\section{Term-dependent orbitals from the dipole exchange term}

In a configuration $l^{4l+1}l'$ with $l'=l+1$, one electron moves outside a core that lacks one electron of being closed. We derive the radial equation of the outer electron for each $LS$ term, show that the dipole part of the electron--hole exchange enters the equation of the $^1P$ term alone, and find its effect on the orbital.

\subsection{Premises and notation}

Atomic units are used: lengths are in Bohr radii $a_0$ and energies in hartrees $E_{\rm h}$. The premises are the following.
\begin{enumerate}
\item The Hamiltonian $H$ is nonrelativistic. It contains the kinetic energy of the electrons, their attraction to a fixed point nucleus of charge $Z$, and their mutual Coulomb repulsion.
\item Each state is an $LS$ term of one configuration. The spatial orbitals have the form $r^{-1}P(r)Y_{lm}(\Omega)$, with one real, normalized radial function per subshell and Condon--Shortley phases for the spherical harmonics.
\item The core is frozen. Its orbitals are orthonormal, and its radial functions $P_c$, with angular momenta $l_c$, are given and are the same for all terms. The subshell with the hole is $c=h$, with $l_h=l$.
\item No core subshell has angular momentum $l'$. The outer orbital is then orthogonal to the core through its angular factor, and normalization is the one constraint on its radial function $P$. For each term we consider the bound orbital of lowest energy, which is taken to exist.
\end{enumerate}

With $\mathcal P_k$ a Legendre polynomial and $\theta_{12}$ the angle between two position vectors, the multipole expansion and the addition theorem read
\begin{equation}
\frac1{r_{12}}=\sum_{k}\frac{r_<^k}{r_>^{k+1}}\,\mathcal P_k(\cos\theta_{12}),\qquad
\mathcal P_k(\cos\theta_{12})=\frac{4\pi}{2k+1}\sum_{\kappa=-k}^{k}Y_{k\kappa}(\Omega_1)Y^*_{k\kappa}(\Omega_2),
\label{eq:multipole}
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger radius. For each core subshell define a local potential and an integral operator,
\begin{align}
y_c^{(k)}(r)&=\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,P_c(r')^2\,dr',\\
\bigl(K_c^{(k)}P\bigr)(r)&=P_c(r)\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,P_c(r')P(r')\,dr'.
\label{eq:K}
\end{align}
The kernel of $K_c^{(k)}$ is real and symmetric. The Slater integrals between the outer electron and the open subshell are
\begin{equation}
F^k=\langle P|y_h^{(k)}|P\rangle,\qquad G^k=\langle P|K_h^{(k)}|P\rangle,
\end{equation}
where the brackets denote integration over $r$ and $k$ is a label. We write $W(l_1,l_2,l_3)$ for the $3j$ symbol with all three projections zero. It satisfies
\begin{equation}
W(l_1,l_2,l_3)^2=\frac12\int_{-1}^{1}\mathcal P_{l_1}(x)\mathcal P_{l_2}(x)\mathcal P_{l_3}(x)\,dx
\label{eq:W}
\end{equation}
and vanishes unless $l_1+l_2+l_3$ is even and the triangle condition holds.

\subsection{Energy of an electron--hole state}

Let $|0\rangle$ be the closed-shell determinant in which subshell $h$ is full and the outer orbital is empty. Call its energy $E_0$ and its Fock operator $f$. Every determinant of the configuration has the form $|\Phi_i^p\rangle=\hat a_p^\dagger\hat a_i|0\rangle$, where $i$ is a spin orbital of subshell $h$ and $p$ is one of the outer subshell. The Slater--Condon rules for orthonormal orbitals give
\begin{equation}
\langle\Phi_i^p|H|\Phi_j^q\rangle=\delta_{ij}\delta_{pq}E_0+\delta_{ij}f_{pq}-\delta_{pq}f_{ji}-\langle pj|qi\rangle+\langle pj|iq\rangle,
\label{eq:SC}
\end{equation}
where, with spin sums included in the integration,
\begin{equation}
\langle tu|vw\rangle=\iint\frac{\phi_t^*(1)\phi_u^*(2)\phi_v(1)\phi_w(2)}{r_{12}}\,d1\,d2 .
\end{equation}
A closed shell is invariant under rotations of space and of spin. Within each subshell $f$ is therefore a multiple of the unit matrix: $f_{ji}=f_h\delta_{ji}$ and $f_{pq}=f_v\delta_{pq}$. The combination $E_{\rm ion}=E_0-f_h$ is the energy of the frozen core with its hole, and it does not depend on $P$.

The operator $\hat a_{lm\sigma}$ transforms under spatial rotations like $Y_{lm}^*=(-1)^mY_{l,-m}$. States of definite $L$, $M$ and $S$, with $M_S=0$, are thus
\begin{equation}
|LMS\rangle=\frac1{\sqrt2}\sum_{m'm}C_{m'm}\left(\hat a^\dagger_{l'm'\uparrow}\hat a_{lm\uparrow}\pm\hat a^\dagger_{l'm'\downarrow}\hat a_{lm\downarrow}\right)|0\rangle,
\label{eq:state}
\end{equation}
with $C_{m'm}=(-1)^m\langle l'm',l\,{-m}|LM\rangle$. The sum of the two spin products is a spin scalar and gives $S=0$. Their difference is the $z$ component of a spin vector and gives $S=1$. Each $L$ from $1$ to $2l+1$ occurs once as a singlet and once as a triplet, so the term energies are the expectation values of $H$ in these states.

Consider the spin factors of the two Coulomb integrals in Eq.~\eqref{eq:SC}. The integral $\langle pj|qi\rangle$ requires $p$ and $q$ to have the same spin, and likewise $i$ and $j$. In the space of the two spin products of Eq.~\eqref{eq:state} it is the unit matrix, and it contributes equally to singlets and triplets. The integral $\langle pj|iq\rangle$ requires $p$ to have the spin of $i$, and $q$ that of $j$. Both products meet this condition, so its spin matrix has all four entries equal to $1$. The eigenvalue is $2$ for the sum and $0$ for the difference.

The orbital sums are collected in the electron--hole amplitude
\begin{equation}
\psi(\mathbf r_1,\mathbf r_2)=\sum_{m'm}C_{m'm}\,\phi_{l'm'}(\mathbf r_1)\phi^*_{lm}(\mathbf r_2)
=\frac{P(r_1)P_h(r_2)}{r_1r_2}\,\mathcal Y_{LM}(\Omega_1,\Omega_2),
\end{equation}
in which
\begin{equation}
\mathcal Y_{LM}(\Omega_1,\Omega_2)=\sum_{m'm}\langle l'm',l\,{-m}|LM\rangle\,Y_{l'm'}(\Omega_1)Y_{l,-m}(\Omega_2)
\end{equation}
is a normalized coupled harmonic. Multiplying Eq.~\eqref{eq:SC} by the coefficients of the two states and summing, we obtain
\begin{equation}
E(LS)=E_{\rm ion}+f_v-D_L+2\delta_{S0}X_L,
\label{eq:E}
\end{equation}
with
\begin{equation}
D_L=\iint\frac{|\psi(\mathbf r_1,\mathbf r_2)|^2}{r_{12}}\,d^3r_1\,d^3r_2,\qquad
X_L=\iint\frac{\rho^*(\mathbf r_1)\rho(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,
\label{eq:DX}
\end{equation}
and $\rho(\mathbf r)=\psi(\mathbf r,\mathbf r)$. The term $-D_L$ is the direct attraction between electron and hole. The electron--hole exchange $X_L$ is the Coulomb self-energy of the transition density $\rho$.

\subsection{Angular reduction}

Inserting Eq.~\eqref{eq:multipole} into $D_L$ gives
\begin{equation}
D_L=\sum_k d_k(L)F^k,
\end{equation}
where $d_k(L)$ is the mean value of $\mathcal P_k(\cos\theta_{12})$ in the state $\mathcal Y_{LM}$. By the addition theorem $\mathcal P_k$ is a scalar product of two tensors of rank $k$, and the standard formula for such a product in a coupled basis yields
\begin{equation}
d_k(L)=(-1)^L(2l+1)(2l'+1)\,W(l,k,l)\,W(l',k,l')
\begin{Bmatrix}l'&l&L\\ l&l'&k\end{Bmatrix}.
\label{eq:d}
\end{equation}
The contributing ranks are $k=0,2,\dots,2l$, and $d_0=1$ by normalization.

For $X_L$ both harmonics are taken in the same direction. The coupling rule for spherical harmonics gives
\begin{equation}
\mathcal Y_{LM}(\Omega,\Omega)=\sqrt{\frac{(2l+1)(2l'+1)}{4\pi(2L+1)}}\;\langle l'0,l0|L0\rangle\,Y_{LM}(\Omega).
\end{equation}
Since $\langle l'0,l0|L0\rangle^2=(2L+1)W(l,L,l')^2$, the transition density is, up to a sign,
\begin{equation}
\rho(\mathbf r)=\sqrt{\frac{(2l+1)(2l'+1)}{4\pi}}\;W(l,L,l')\,\frac{P(r)P_h(r)}{r^2}\,Y_{LM}(\Omega).
\end{equation}
It is a pure multipole of order $L$. When Eq.~\eqref{eq:multipole} is inserted into $X_L$, the orthonormality of the harmonics selects $k=L$ and leaves the factor $4\pi/(2L+1)$:
\begin{equation}
X_L=x_LG^L,\qquad x_L=\frac{(2l+1)(2l'+1)}{2L+1}\,W(l,L,l')^2 .
\label{eq:x}
\end{equation}
Because $l+l'=2l+1$ is odd, $x_L$ vanishes for even $L$. The electron--hole exchange is therefore absent from all triplets and from the singlets of even $L$. A singlet of odd $L$ carries the single integral $G^L$. In particular, the dipole integral $G^1$ occurs in the electron--hole exchange of $^1P$ and of no other term.

To find its coefficient, use the recurrence $(2l+1)x\mathcal P_l=(l+1)\mathcal P_{l+1}+l\mathcal P_{l-1}$ in Eq.~\eqref{eq:W}, together with the orthogonality of the Legendre polynomials and $\int_{-1}^1\mathcal P_{l'}^2\,dx=2/(2l'+1)$. This gives
\begin{equation}
W(l,1,l')^2=\frac{l'}{(2l+1)(2l'+1)},
\label{eq:W1}
\end{equation}
so that $x_1=l'/3$ and
\begin{equation}
2X_1=\lambda G^1,\qquad \lambda=\frac{2l'}{3}.
\label{eq:lambda}
\end{equation}
The coefficient is $2/3$ for $sp$, $4/3$ for $p^5d$ and $2$ for $d^9f$.

It remains to reduce $f_v$. A full subshell has a spherical density and contributes the direct potential $2(2l_c+1)y_c^{(0)}$. Its exchange kernel, which acts between equal spins, contains the sum of $Y_{l_cm}(\Omega_1)Y^*_{l_cm}(\Omega_2)$ over $m$, equal to $(2l_c+1)\mathcal P_{l_c}/4\pi$. By Eq.~\eqref{eq:W}, the product $\mathcal P_{l_c}\mathcal P_k$ contains $\mathcal P_{l'}$ with the coefficient $(2l'+1)W(l_c,k,l')^2$. Integration against $Y_{l'm'}$ selects this component and supplies the factor $4\pi/(2l'+1)$. The exchange operator of the subshell is thus $-(2l_c+1)\sum_kW(l_c,k,l')^2K_c^{(k)}$. Including the monopole attraction of the hole, we have $f_v-F^0=\langle P|\mathcal H_0|P\rangle$ with the term-independent operator
\begin{align}
\mathcal H_0={}&-\frac12\frac{d^2}{dr^2}+\frac{l'(l'+1)}{2r^2}-\frac Zr+\sum_c2(2l_c+1)\,y_c^{(0)}-y_h^{(0)}\notag\\
&-\sum_c\sum_k(2l_c+1)\,W(l_c,k,l')^2K_c^{(k)} .
\label{eq:H0}
\end{align}
The sums over $c$ include $h$, counted as full.

\subsection{The radial equation}

Equation~\eqref{eq:E} now reads $E(LS)=E_{\rm ion}+\langle P|\mathcal H_{LS}|P\rangle$, where
\begin{equation}
\mathcal H_{LS}=\mathcal H_0-\sum_{k>0}d_k(L)\,y_h^{(k)}+2\delta_{S0}\,x_LK_h^{(L)} .
\label{eq:HLS}
\end{equation}
This operator is real and symmetric, and with a frozen core it does not depend on $P$. Introduce a Lagrange multiplier $\varepsilon$ for the normalization. The first variation of $\langle P|\mathcal H_{LS}|P\rangle-\varepsilon\langle P|P\rangle$ is $2\langle\delta P|\mathcal H_{LS}-\varepsilon|P\rangle$, and it vanishes for every $\delta P$ when
\begin{equation}
\mathcal H_{LS}P=\varepsilon P,\qquad P(0)=P(\infty)=0 .
\label{eq:radial}
\end{equation}
Taking the scalar product with $P$ shows that $\varepsilon=E(LS)-E_{\rm ion}$. Differences of eigenvalues are therefore differences of term energies.

The coefficients $d_k(L)$ do not depend on $S$, so the operators of $^1P$ and $^3P$ differ by the dipole exchange term and nothing else. The $^1P$ equation is
\begin{equation}
\mathcal H_{^3P}\,P(r)+\frac{2l'}{3}\,\frac{Y(r)}{r}\,P_h(r)=\varepsilon P(r),
\label{eq:singlet}
\end{equation}
where, from Eq.~\eqref{eq:K},
\begin{equation}
Y(r)=\frac1r\int_0^r r'P_hP\,dr'+r^2\int_r^\infty\frac{P_hP}{r'^2}\,dr' .
\end{equation}

The added term is repulsive. To prove this, differentiate $Y$ twice. The contributions of the limits cancel in the first derivative, and the second derivative gives
\begin{equation}
Y''-\frac{2Y}{r^2}=-\frac{3P_hP}{r}.
\end{equation}
Use this to eliminate $P_hP/r$ from $G^1=\int_0^\infty (P_hP/r)\,Y\,dr$, and integrate by parts. The boundary terms vanish because $Y$ is of order $r^2$ at the origin and of order $1/r$ at infinity. Hence
\begin{equation}
G^1=\frac13\int_0^\infty\left(Y'^2+\frac{2Y^2}{r^2}\right)dr>0
\label{eq:positive}
\end{equation}
for every $P$ whose product with $P_h$ does not vanish identically.

The operator $K_h^{(1)}$ also occurs in $\mathcal H_0$, where Eq.~\eqref{eq:W1} gives it the coefficient $-l'/(2l'+1)$. This is its whole coefficient in every term other than $^1P$. In $^1P$ the total is
\begin{equation}
\frac{2l'}{3}-\frac{l'}{2l'+1}=\frac{l'(4l'-1)}{3(2l'+1)}>0 .
\label{eq:net}
\end{equation}
The net dipole exchange with the open subshell is thus repulsive in $^1P$ and attractive in all other terms. The $^1P$ term holds $3$ of the $4(2l+1)(2l'+1)$ states of the configuration, so the coefficient averaged over all states is
\begin{equation}
-\frac{l'}{2l'+1}+\frac{l'}{2(2l+1)(2l'+1)}=-\frac{(4l+1)\,l'}{2(2l+1)(2l'+1)}<0 .
\end{equation}
An orbital that minimizes the average energy of the configuration is therefore determined with a dipole exchange term of the sign opposite to that required by $^1P$.

\subsection{Response of the orbital}

Let $P_{\rm t}$ and $P_{\rm s}$ be the normalized functions that minimize the energies of $^3P$ and $^1P$, with minima $\varepsilon_{\rm t}$ and $\varepsilon_{\rm s}$. Each may serve as a trial function for the other term. Since $\mathcal H_{^1P}=\mathcal H_{^3P}+\lambda K_h^{(1)}$, the variational principle gives
\begin{equation}
\varepsilon_{\rm s}\le\varepsilon_{\rm t}+\lambda G^1[P_{\rm t}],\qquad
\varepsilon_{\rm t}\le\varepsilon_{\rm s}-\lambda G^1[P_{\rm s}] .
\end{equation}
Together these are
\begin{equation}
\frac{2l'}{3}\,G^1[P_{\rm s}]\;\le\;E(^1P)-E(^3P)\;\le\;\frac{2l'}{3}\,G^1[P_{\rm t}] .
\label{eq:bounds}
\end{equation}
The singlet--triplet splitting is bounded above by the value computed with the triplet orbital for both terms, and below by the value computed with the singlet orbital. In particular $G^1[P_{\rm s}]\le G^1[P_{\rm t}]$. If the two integrals were equal, $P_{\rm t}$ would minimize both energies and satisfy both radial equations, and by subtraction it would be an eigenfunction of $K_h^{(1)}$. Apart from that case, the singlet orbital differs from the triplet orbital and has a strictly smaller exchange integral. The proof of Eq.~\eqref{eq:bounds} also holds when both minima are sought within any one restricted set of trial functions.

A smaller $G^1$ means a larger orbital within any family along which $G^1$ falls as the radius grows. To exhibit such a family, take the normalized nodeless functions
\begin{equation}
\chi_b(r)=\sqrt{\frac{(2b)^{2n+1}}{(2n)!}}\;r^ne^{-br},\qquad n=l'+1,\qquad\langle r\rangle=\frac{2n+1}{2b},
\label{eq:chi}
\end{equation}
and set $P_h=\chi_a$ and $P=\chi_b$. The normalization constants contribute a factor proportional to $(ab)^{2n+1}$ to $G^1$. Rescaling both radii by $a+b$ takes a factor $(a+b)^{-(4n+1)}$ out of the double integral. Therefore
\begin{equation}
G^1\propto\frac{(ab)^{2n+1}}{(a+b)^{4n+1}},\qquad
\frac{d\ln G^1}{d\ln b}=\frac{(2n+1)a-2nb}{a+b}.
\label{eq:slope}
\end{equation}
On the interval $0<b\le(2n+1)a/2n$ the integral $G^1$ increases with $b$. This interval comprises the orbitals whose mean radius is at least $2n/(2n+1)$ times that of the hole. For the exponents that minimize the two energies on it, Eq.~\eqref{eq:bounds} implies $b_{\rm s}\le b_{\rm t}$. If $b_{\rm t}$ lies inside the interval, the triplet energy is stationary there, while the singlet energy has the positive slope $\lambda\,dG^1/db$. Then $b_{\rm s}<b_{\rm t}$: the dipole exchange term expands the $^1P$ orbital.

\subsection{Illustration: a model of Ca$^{2+}$ $3p^53d$}

Here $Z=20$, $l=1$, $l'=2$ and $n=3$. We assume a model core in which the ten $1s$, $2s$ and $2p$ electrons act as a point charge at the nucleus, without exchange. The $3s$ and $3p$ subshells share the radial function $\chi_a$, with the assumed exponent $a=2.8$ in units of $a_0^{-1}$. Their mean radius is then $1.25\,a_0$. All numbers below belong to this model.

With one core function the subshell labels on $y$ and $K$ can be dropped. Equation~\eqref{eq:W} gives $W(1,1,2)^2=2/15$, $W(1,3,2)^2=3/35$ and $W(0,2,2)^2=1/5$, and Eq.~\eqref{eq:H0} becomes
\begin{equation}
\mathcal H_0=-\frac12\frac{d^2}{dr^2}+\frac3{r^2}-\frac{Z-10}{r}+7y^{(0)}-\frac25K^{(1)}-\frac15K^{(2)}-\frac9{35}K^{(3)} .
\end{equation}
Equations~\eqref{eq:d} and \eqref{eq:x} give the operators of the six terms:
\begin{align}
\mathcal H_{^3P}&=\mathcal H_0-\tfrac15\,y^{(2)}, & \mathcal H_{^1P}&=\mathcal H_{^3P}+\tfrac43K^{(1)},\notag\\
\mathcal H_{^3D}&=\mathcal H_0+\tfrac15\,y^{(2)}, & \mathcal H_{^1D}&=\mathcal H_{^3D},\\
\mathcal H_{^3F}&=\mathcal H_0-\tfrac2{35}\,y^{(2)}, & \mathcal H_{^1F}&=\mathcal H_{^3F}+\tfrac{18}{49}K^{(3)}.\notag
\end{align}
The net coefficient of $K^{(1)}$ is $14/15$ in $^1P$ and $-2/5$ in the other five terms.

We expand $P$ in functions $\chi_b$. The product of two of them is
\begin{equation}
\chi_b\chi_{b'}=s_{bb'}\,w_{b+b'},\qquad
s_{bb'}=\left(\frac{2\sqrt{bb'}}{b+b'}\right)^{7},\qquad
w_\alpha(r)=\frac{\alpha^7r^6e^{-\alpha r}}{6!},
\end{equation}
where $w_\alpha$ has unit integral, so that $s_{bb'}$ is the overlap. All Coulomb matrix elements reduce to
\begin{equation}
R^k(\alpha,\beta)=\int_0^\infty\!\!\int_0^\infty w_\alpha(r)\,\frac{r_<^k}{r_>^{k+1}}\,w_\beta(r')\,dr\,dr' .
\end{equation}
In the region $r>r'$ integrate first over $r$, using
\begin{equation}
\int_{r'}^\infty r^{5-k}e^{-\alpha r}\,dr=\frac{(5-k)!}{\alpha^{6-k}}\,e^{-\alpha r'}\sum_{j=0}^{5-k}\frac{(\alpha r')^j}{j!}.
\end{equation}
Each remaining integral over $r'$ is a factorial divided by a power of $\alpha+\beta$. The region $r<r'$ gives the same expression with $\alpha$ and $\beta$ interchanged, so
\begin{equation}
R^k(\alpha,\beta)=\frac{(5-k)!}{(6!)^2}\sum_{j=0}^{5-k}\frac{(6+k+j)!}{j!}\;
\frac{\alpha^{k+j+1}\beta^7+\beta^{k+j+1}\alpha^7}{(\alpha+\beta)^{7+k+j}} .
\end{equation}
The kinetic and centrifugal terms together, denoted by $T$, act as $T\chi_b=(3b/r-b^2/2)\chi_b$. The mean values of $1/r$ and $r$ with the weight $w_\alpha$ are $\alpha/6$ and $7/\alpha$. The matrix elements are therefore
\begin{align}
\langle\chi_b|T|\chi_{b'}\rangle&=\tfrac12\,bb'\,s_{bb'},\notag\\
\langle\chi_b|r^{-1}|\chi_{b'}\rangle&=\tfrac16(b+b')\,s_{bb'},\qquad
\langle\chi_b|r|\chi_{b'}\rangle=\frac{7s_{bb'}}{b+b'},\notag\\
\langle\chi_b|y^{(k)}|\chi_{b'}\rangle&=s_{bb'}\,R^k(b+b',2a),\\
\langle\chi_b|K^{(k)}|\chi_{b'}\rangle&=s_{ab}\,s_{ab'}\,R^k(a+b,a+b').\notag
\end{align}

With a single function, minimization of the diagonal element gives $b_{\rm t}=2.27$ and $b_{\rm s}=1.10$. Both lie below the limit $7a/6=3.27$, and $b_{\rm s}<b_{\rm t}$, as deduced from Eq.~\eqref{eq:slope}.

How far does the dipole exchange term push the orbital outward? The plot shows $\langle\chi_b|\mathcal H_{LS}|\chi_b\rangle$ for $^3P$ and $^1P$ against the mean radius $7/(2b)$, with $Z=20$ and $a=2.8$ held fixed. The gap between the curves is $\tfrac43G^1$, which is large near the core and falls off outside it, and it moves the minimum from $1.54\,a_0$ in the triplet to a shallower one at $3.18\,a_0$ in the singlet.

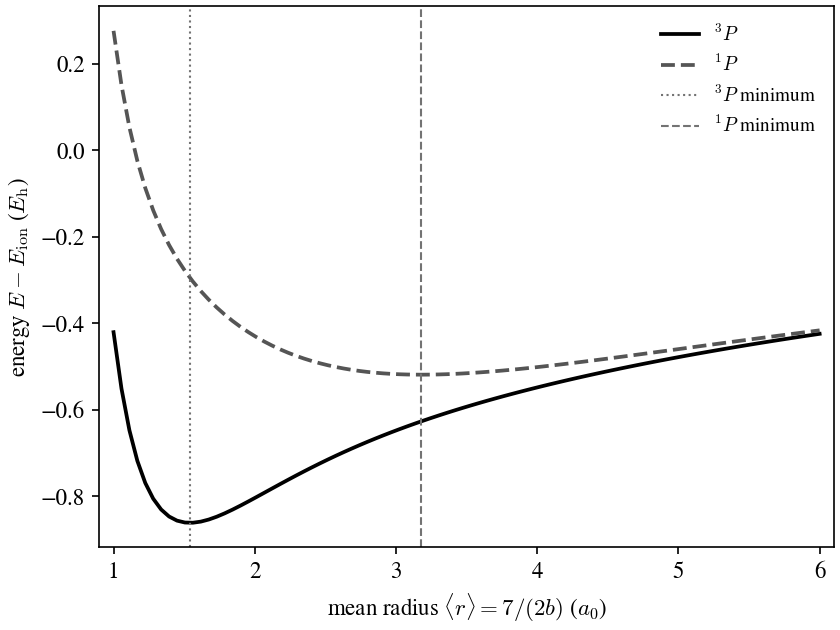

To let the shape vary as well as the size, we take an assumed basis of seven functions with exponents $b_\mu=b_0q^\mu$, $\mu=0,\dots,6$, where $b_0=0.7$ and $q=1.5$. Equation~\eqref{eq:radial} becomes the matrix problem $\mathsf H\mathbf v=\varepsilon\,\mathsf S\mathbf v$, with $\mathsf S$ the overlap matrix. By the Hellmann--Feynman theorem, the mean value of an operator $A$ in the lowest state is the derivative of the lowest eigenvalue of $\mathcal H_{LS}+tA$ at $t=0$. The lowest solution for each term has the following properties.

\begin{center}
\begin{tabular}{lccc}
\hline
Term & $\varepsilon/E_{\rm h}$ & $\langle r\rangle/a_0$ & $G^1/E_{\rm h}$\\
\hline
$^3P$ & $-0.905$ & $1.68$ & $0.392$\\
$^3F$ & $-0.863$ & $1.72$ & $0.381$\\
$^3D$, $^1D$ & $-0.789$ & $1.81$ & $0.358$\\
$^1F$ & $-0.784$ & $1.84$ & $0.350$\\
$^1P$ & $-0.539$ & $3.00$ & $0.132$\\
\hline
\end{tabular}
\end{center}

Far from the core the electron sees the charge $Z-17=3$. The hydrogenic $3d$ function for that charge is $\chi_b$ with $b=1$, whose mean radius is $3.50\,a_0$. Call an orbital collapsed if its mean radius is nearer to that of the $3p$ subshell than to this hydrogenic value, that is, if it is below $2.375\,a_0$. By this criterion the orbitals of $^3P$, $^3F$, $^3D$, $^1D$ and $^1F$ are collapsed, and the $^1P$ orbital is not. Its mean radius is $1.79$ times that of the $^3P$ orbital, and its exchange integral $G^1$ is reduced to the fraction $0.34$ of the $^3P$ value.

The splitting $E(^1P)-E(^3P)$ is $9.96$~eV. It lies between the bounds of Eq.~\eqref{eq:bounds}, which are $4.79$~eV and $14.2$~eV. The upper bound is the splitting obtained when the singlet is given the collapsed triplet orbital, so the expansion of the orbital lowers the $^1P$ energy of the model by $4.25$~eV.